# Caloric response at a first-order transition

## 1. Conventions and premises

Let $G(T,Y)$ be the Gibbs energy of a body per unit of its reference volume, at constant stress, with

$$dG=-S\,dT-X\,dY. \tag{1}$$

Here $T$ is the temperature, $S$ the entropy, $Y$ an applied field and $X$ its conjugate variable. In a dielectric, $Y$ is the electric field $E$ and $X$ is the polarization $P$ along it. All extensive quantities below are taken per unit of reference volume.

The derivation uses the following premises.

1. There are two phases. Phase 1 is stable below the transition temperature $T_t(Y)$ and phase 2 is stable above it. Both have the same $T$ and $Y$ when they coexist, and the interfaces between them carry no energy.
2. In each phase $X$ is independent of temperature, $X_\alpha=X_\alpha^0+\chi Y$, with the same constant $\chi$ in both phases. The difference $\Delta X=X_1-X_2$ is therefore a constant. It is taken as positive, so that a positive field favours phase 1.
3. The heat capacity at constant field, $C$, is constant and equal in both phases.
4. The field rises slowly from $0$ to $Y_m$ (application) and returns slowly to $0$ (removal). The temperature is uniform in the body.

The equality of mixed derivatives in (1) gives the Maxwell relation

$$\left(\frac{\partial S}{\partial Y}\right)_T=\left(\frac{\partial X}{\partial T}\right)_Y. \tag{2}$$

By premise 2 its right side vanishes within each phase, so $S_1$ and $S_2$ depend on $T$ alone. By premise 3, $dS_1/dT=dS_2/dT=C/T$. The transition entropy $\Delta S=S_2-S_1$ is therefore a constant.

Its sign follows from stability. As $T$ rises through $T_t$ at fixed $Y$, the difference $G_2-G_1$ passes from positive to negative. Its temperature derivative is $-\Delta S$, and at a first-order transition $\Delta S\neq0$. Hence $\Delta S>0$.

## 2. The transition line

On the transition line $G_1=G_2$. Two neighbouring points of the line obey $dG_1=dG_2$, and (1) turns this into

$$-S_1\,dT-X_1\,dY=-S_2\,dT-X_2\,dY .$$

Collecting terms gives $\Delta S\,dT=\Delta X\,dY$, which is the Clausius–Clapeyron relation

$$\kappa\equiv\frac{dT_t}{dY}=\frac{\Delta X}{\Delta S},\qquad \Delta S=\frac{\Delta X}{\kappa}. \tag{3}$$

Both $\Delta X$ and $\Delta S$ are constants, so the line is straight:

$$T_t(Y)=T_0+\kappa Y,\qquad T_1\equiv T_0+\sigma,\qquad \sigma\equiv\kappa Y_m. \tag{4}$$

Here $T_0$ is the transition temperature at zero field, $T_1$ that at full field, and $\sigma$ the shift.

The driving force away from the line follows by integrating $\partial(G_2-G_1)/\partial T=-\Delta S$ at fixed $Y$, starting from $T_t(Y)$, where the difference is zero:

$$G_2-G_1=\Delta S\,[T_t(Y)-T]. \tag{5}$$

## 3. Isothermal entropy change in equilibrium

Let the body be in its stable phase at both ends of an isothermal field step. Three ranges of temperature arise.

- For $T<T_0$, phase 1 is stable at both fields. The entropy does not change, because $S_1$ is independent of $Y$.
- For $T_0<T<T_1$, phase 2 is stable at $Y=0$ and phase 1 at $Y=Y_m$. The entropy changes by $S_1-S_2=-\Delta S$.
- For $T>T_1$, phase 2 is stable at both fields and the entropy does not change.

The isothermal entropy change therefore has the magnitude

$$|\Delta S_{\rm iso}|=\Delta S=\frac{\Delta X}{\kappa}\quad\text{for } T_0<T<T_1, \tag{6}$$

and is zero outside this window. A larger field widens the window, whose width is $\sigma=\kappa Y_m$, and leaves the height unchanged. The area under the plateau is $\Delta S\,\sigma=\Delta X\,Y_m$.

The Maxwell relation gives the same height. Replace the jump of $X$ by a smooth step, $X=X_2+\Delta X\,f(T-T_t(Y))$, where $f$ falls from 1 to 0 as its argument rises. Since $X_2$ does not depend on $T$,

$$\left(\frac{\partial X}{\partial T}\right)_Y=\Delta X\,f'=-\frac{\Delta X}{\kappa}\,\frac{\partial f}{\partial Y}.$$

Integration of (2) over a field range in which $f$ goes from 0 to 1 gives

$$\int\left(\frac{\partial X}{\partial T}\right)_Y dY=-\frac{\Delta X}{\kappa}=-\Delta S .$$

The result does not depend on the shape or width of the step.

## 4. Heat balance of a transforming body

Let $x$ be the fraction of phase 1. The first law reads $dU=đQ+Y\,dX$, where $đQ$ is the heat received. With the enthalpy $H=U-XY=G+TS$ it becomes

$$dH=đQ-X\,dY. \tag{7}$$

This form holds for reversible and irreversible transformation alike, because the work is done at the applied field $Y$.

By premise 1 the mixture has $H=xH_1+(1-x)H_2$ and $X=xX_1+(1-x)X_2$. Within each phase $dH_\alpha=T\,dS_\alpha-X_\alpha\,dY=C\,dT-X_\alpha\,dY$. Therefore

$$dH=C\,dT-X\,dY-(H_2-H_1)\,dx .$$

The enthalpy difference follows from (5):

$$H_2-H_1=(G_2-G_1)+T\,\Delta S=\Delta S\,T_t(Y). \tag{8}$$

Inserting both expressions in (7) leaves

$$đQ=C\,dT-\Delta S\,T_t(Y)\,dx. \tag{9}$$

The entropy of the mixture changes by $dS=(C/T)\,dT-\Delta S\,dx$. Subtracting (9) from $T\,dS$ gives the dissipated energy

$$T\,dS-đQ=\Delta S\,[T_t(Y)-T]\,dx\;\ge\;0. \tag{10}$$

The inequality is the second law. It permits the transformation $2\to1$ ($dx>0$) at $T\le T_t$ and the transformation $1\to2$ ($dx<0$) at $T\ge T_t$.

## 5. Thermal hysteresis and the isothermal cycle

Hysteresis is introduced by a fifth premise.

5. The transformation $2\to1$ proceeds at $T=T_t(Y)-w_c$, and $1\to2$ proceeds at $T=T_t(Y)+w_h$, with constants $w_c,w_h\ge0$. Between these two temperatures $x$ is frozen. Phase 2 does not persist below the first, nor phase 1 above the second.

At fixed field the transition temperatures on heating and on cooling then differ by the thermal hysteresis $w=w_c+w_h$. The equilibrium case is $w=0$.

Consider an isothermal field cycle that starts in phase 2. Full transformation to phase 1 on application requires $T_t$ to reach $T+w_c$, hence $T\le T_1-w_c$. The return to phase 2 on removal requires $T_t$ to fall to $T-w_h$, hence $T\ge T_0+w_h$. Both conditions hold in the window

$$T_0+w_h\le T\le T_1-w_c,\qquad \text{width }\ \sigma-w. \tag{11}$$

The window has a positive width if and only if $\sigma>w$. Inside it the entropy changes by $-\Delta S$ on application and by $+\Delta S$ on removal, since entropy is a function of state.

The heats differ from $T\Delta S$. With $dT=0$, (9) gives a released heat $\Delta S\,(T+w_c)$ on application and an absorbed heat $\Delta S\,(T-w_h)$ on removal. The net heat released in the cycle is

$$Q_{\rm loss}=w\,\Delta S. \tag{12}$$

The response in the window (11) is thus repeatable. It is reversible in the thermodynamic sense if $w=0$.

## 6. Adiabatic application of the field

Set $đQ=0$ in (9) and define

$$s\equiv\frac{\Delta S}{C}.$$

The temperature is constant as long as $x$ is frozen. During the transformation $2\to1$ premise 5 gives $T_t(Y)=T+w_c$, so that

$$\frac{dT}{T+w_c}=s\,dx .$$

Let the temperature go from $T_i$ to $T_f$ while a fraction $\xi$ of the body transforms, $0\le\xi\le1$. Integration gives

$$T_f+w_c=(T_i+w_c)\,e^{s\xi}. \tag{13}$$

Two bounds apply. Phase 2 must exist at zero field, so $T_i+w_c\ge T_0$. The transformation ends at a field no greater than $Y_m$, so $T_f+w_c\le T_1$. The heating is then limited in two ways:

$$T_f-T_i\le T_1-T_0=\sigma,$$

$$T_f-T_i=(T_f+w_c)(1-e^{-s\xi})\le T_1(1-e^{-s}).$$

The smaller limit is attained, as the two possible cases show.

- If $\sigma\ge T_1(1-e^{-s})$, then $T_1e^{-s}\ge T_0$. A body of phase 2 that starts at $T_i=T_1e^{-s}-w_c$ transforms completely and ends at $T_1-w_c$.
- If $\sigma<T_1(1-e^{-s})$, then $T_1<T_0e^{s}$. A body of phase 2 that starts at $T_i=T_0-w_c$ reaches $T_1-w_c$ while it is still partly untransformed.

The largest heating over all starting states is therefore

$$\Delta T_{\rm on}=\min\left[\sigma,\;T_1\left(1-e^{-\Delta S/C}\right)\right]. \tag{14}$$

The hysteresis does not enter (14).

A linear form follows from $1-e^{-s}=\int_0^s e^{-t}\,dt$ and $1-t<e^{-t}<1$ for $t>0$. These give

$$s-\tfrac12 s^2<1-e^{-s}<s .$$

Hence $\min[\sigma,\;T_1\Delta S/C]$ is an upper bound on (14), and it exceeds (14) by less than $T_1s^2/2$.

## 7. Adiabatic removal of the field

Removal follows the application just described, with no heat exchanged in between. During the transformation $1\to2$ premise 5 gives $T_t(Y)=T-w_h$, and (9) becomes $dT/(T-w_h)=s\,dx$. If a fraction $\xi'$ transforms back and the temperature falls from $T_f$ to $T_r$,

$$T_r-w_h=(T_f-w_h)\,e^{-s\xi'}. \tag{15}$$

The transformation ends at a field no smaller than zero, so $T_r\ge T_0+w_h$.

An upper bound on $T_f$ is also needed. If any phase 1 formed during application, then $T_f\le T_1-w_c$. If none formed, any phase 1 present was there at zero field, where $T_f=T_i\le T_0+w_h$, and removal produces no cooling. In every case with cooling, therefore, $T_f\le T_1-w_c$, and

$$T_f-T_r\le (T_1-w_c)-(T_0+w_h)=\sigma-w,$$

$$T_f-T_r=(T_f-w_h)(1-e^{-s\xi'})\le (T_1-w)(1-e^{-s}).$$

For $\sigma\le w$ the first bound leaves no cooling. For $\sigma>w$ the smaller bound is attained.

- If $\sigma-w\ge(T_1-w)(1-e^{-s})$, then $(T_1-w)e^{-s}\ge T_0$, and so $T_1e^{-s}\ge T_0$. Start with phase 2 at $T_i=T_1e^{-s}-w_c$. Application converts the whole body and brings it to $T_1-w_c$. Removal converts the whole body back.
- Otherwise define $\xi$ by $e^{s\xi}=(T_1-w)/T_0$, which gives $0<\xi<1$. Start with phase 2 at $T_i=T_1e^{-s\xi}-w_c$. This is at least $T_0-w_c$, because $T_1e^{-s\xi}=T_0T_1/(T_1-w)\ge T_0$. Application converts the fraction $\xi$ and brings the body to $T_1-w_c$. Removal converts the same fraction back and ends at $T_0+w_h$.

The largest cooling on removal is therefore

$$\Delta T_{\rm off}=\begin{cases}\min\left[\sigma-w,\;(T_1-w)\left(1-e^{-\Delta S/C}\right)\right], & \sigma>w,\\[2pt] 0, & \sigma\le w.\end{cases} \tag{16}$$

For $w=0$, (16) coincides with (14).

In the first of the two cases the body returns to phase 2 slightly warmer than it started. From (13) and (15) with $\xi=\xi'=1$,

$$T_r-T_i=\left[w_h+(T_1-w)e^{-s}\right]-\left[T_1e^{-s}-w_c\right]=w\,(1-e^{-s}). \tag{17}$$

This rise is the trace of the dissipation in (10). It vanishes for $w=0$.

**Opposite sign of the slope.** If $\kappa<0$ and $w=0$, replace $(X,Y)$ by $(-X,-Y)$. This leaves (1) unchanged and makes the slope positive. Application now carries the body from the higher transition temperature to the lower one, so it follows the paths of Section 6 backwards. The body cools on application, by at most the amount (14), where $\sigma=|\kappa|Y_m$ and $T_1$ denotes the higher of the two transition temperatures. The entropy plateau keeps the height $|\Delta X|/|\kappa|$ and the width $|\kappa|Y_m$.

## 8. Illustration: a model electrocaloric layer of PbSc$_{0.5}$Ta$_{0.5}$O$_3$

Consider a model capacitor layer with the composition PbSc$_{0.5}$Ta$_{0.5}$O$_3$ between two metal electrodes. Coexisting phases lie side by side, each reaching from one electrode to the other, so that both have the same field. The transition parameters are assumed, and the results are those of the model:

- transition temperature at zero field, assumed $T_0=$ 295 K;
- slope of the transition line, assumed $\kappa=$ 4 × 10⁻⁶ K m/V;
- polarization jump, assumed $\Delta P=$ 0.12 C/m²;
- hysteresis offsets, assumed $w_c=$ 1 K and $w_h=$ 1 K, so that $w=$ 2.0 K;
- volume per formula unit $a^3$, with an assumed edge $a=$ 0.4 nm.

The heat capacity is modelled by classical harmonic vibrations. One formula unit has $1+\tfrac12+\tfrac12+3=5$ atoms, and each atom contributes $3k_B$, so

$$C=\frac{15\,k_B}{a^3}.$$

This gives $C=$ 3.24 × 10⁶ J/(m³ K).

**Entropy plateau.** Relation (3) gives $\Delta S=\Delta P/\kappa=$ 3.00 × 10⁴ J/(m³ K), or 0.139 $k_B$ per formula unit. The ratio to the heat capacity is $s=$ 0.00927.

**Adiabatic changes.** Equations (4), (14) and (16) give the following values for three field amplitudes.

| $E_m$ (V/m) | shift $\sigma$ (K) | $\Delta T_{\rm on}$ (K) | $\Delta T_{\rm off}$ (K) |
|---|---|---|---|
| 4 × 10⁵ | 1.60 | 1.60 | 0 |
| 10⁶ | 4.00 | 2.76 | 2.00 |
| 2 × 10⁶ | 8.00 | 2.80 | 2.78 |

At the lowest field the shift is smaller than the hysteresis. The layer can warm once on application, and it does not cool on removal. At the middle field the heating is limited by the latent heat, while the cooling is limited by $\sigma-w$. At the highest field the latent heat limits both.

How do the largest heating and the largest cooling depend on the field amplitude? The curves show $\Delta T_{\rm on}$ from (14) and $\Delta T_{\rm off}$ from (16) against $E_m$, with $T_0=$ 295 K, $\kappa=$ 4 × 10⁻⁶ K m/V, $w=$ 2.0 K and $s=$ 0.00927 held fixed. Heating grows from zero field, whereas cooling begins only above $E_m=w/\kappa=$ 5.00 × 10⁵ V/m; each rises with slope $\kappa$ until the latent heat limits it, and is then nearly flat.

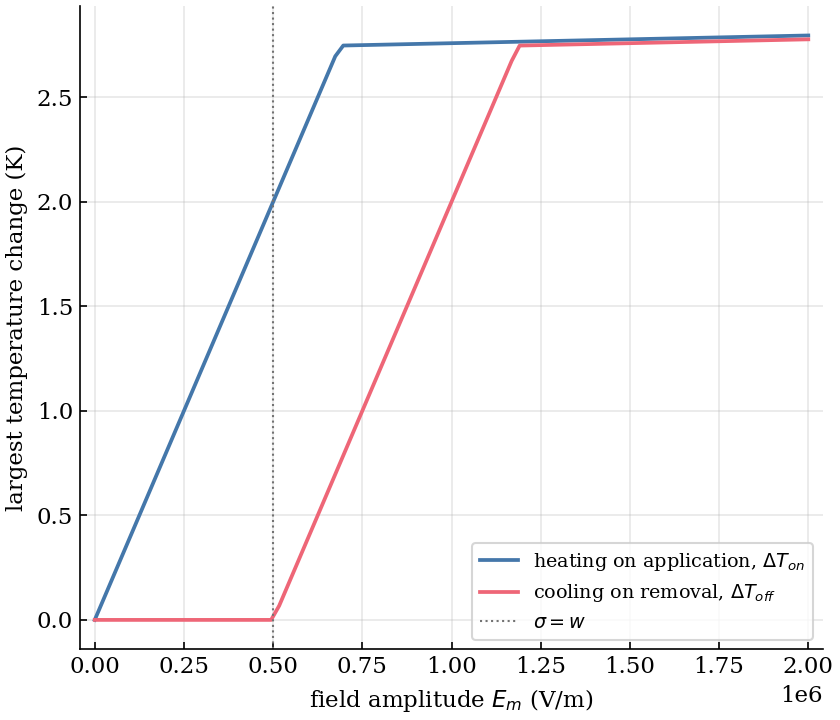

For the highest field, the path that attains both maxima starts in phase 2 at 299.204 K. It reaches 302.000 K on application and returns to 299.222 K on removal. The net rise is 0.0185 K, in agreement with (17). The linear estimate $T_1\Delta S/C$ of the heating is 2.81 K, which exceeds the value from (14) by 0.013 K.

**Isothermal cycle.** At the highest field the repeatable window (11) extends from 296 K to 302 K. At 298 K, inside this window, the layer releases 8.97 × 10⁶ J/m³ on application and absorbs 8.91 × 10⁶ J/m³ on removal. The difference, $w\,\Delta S=$ 6.00 × 10⁴ J/m³, is the energy dissipated in one cycle.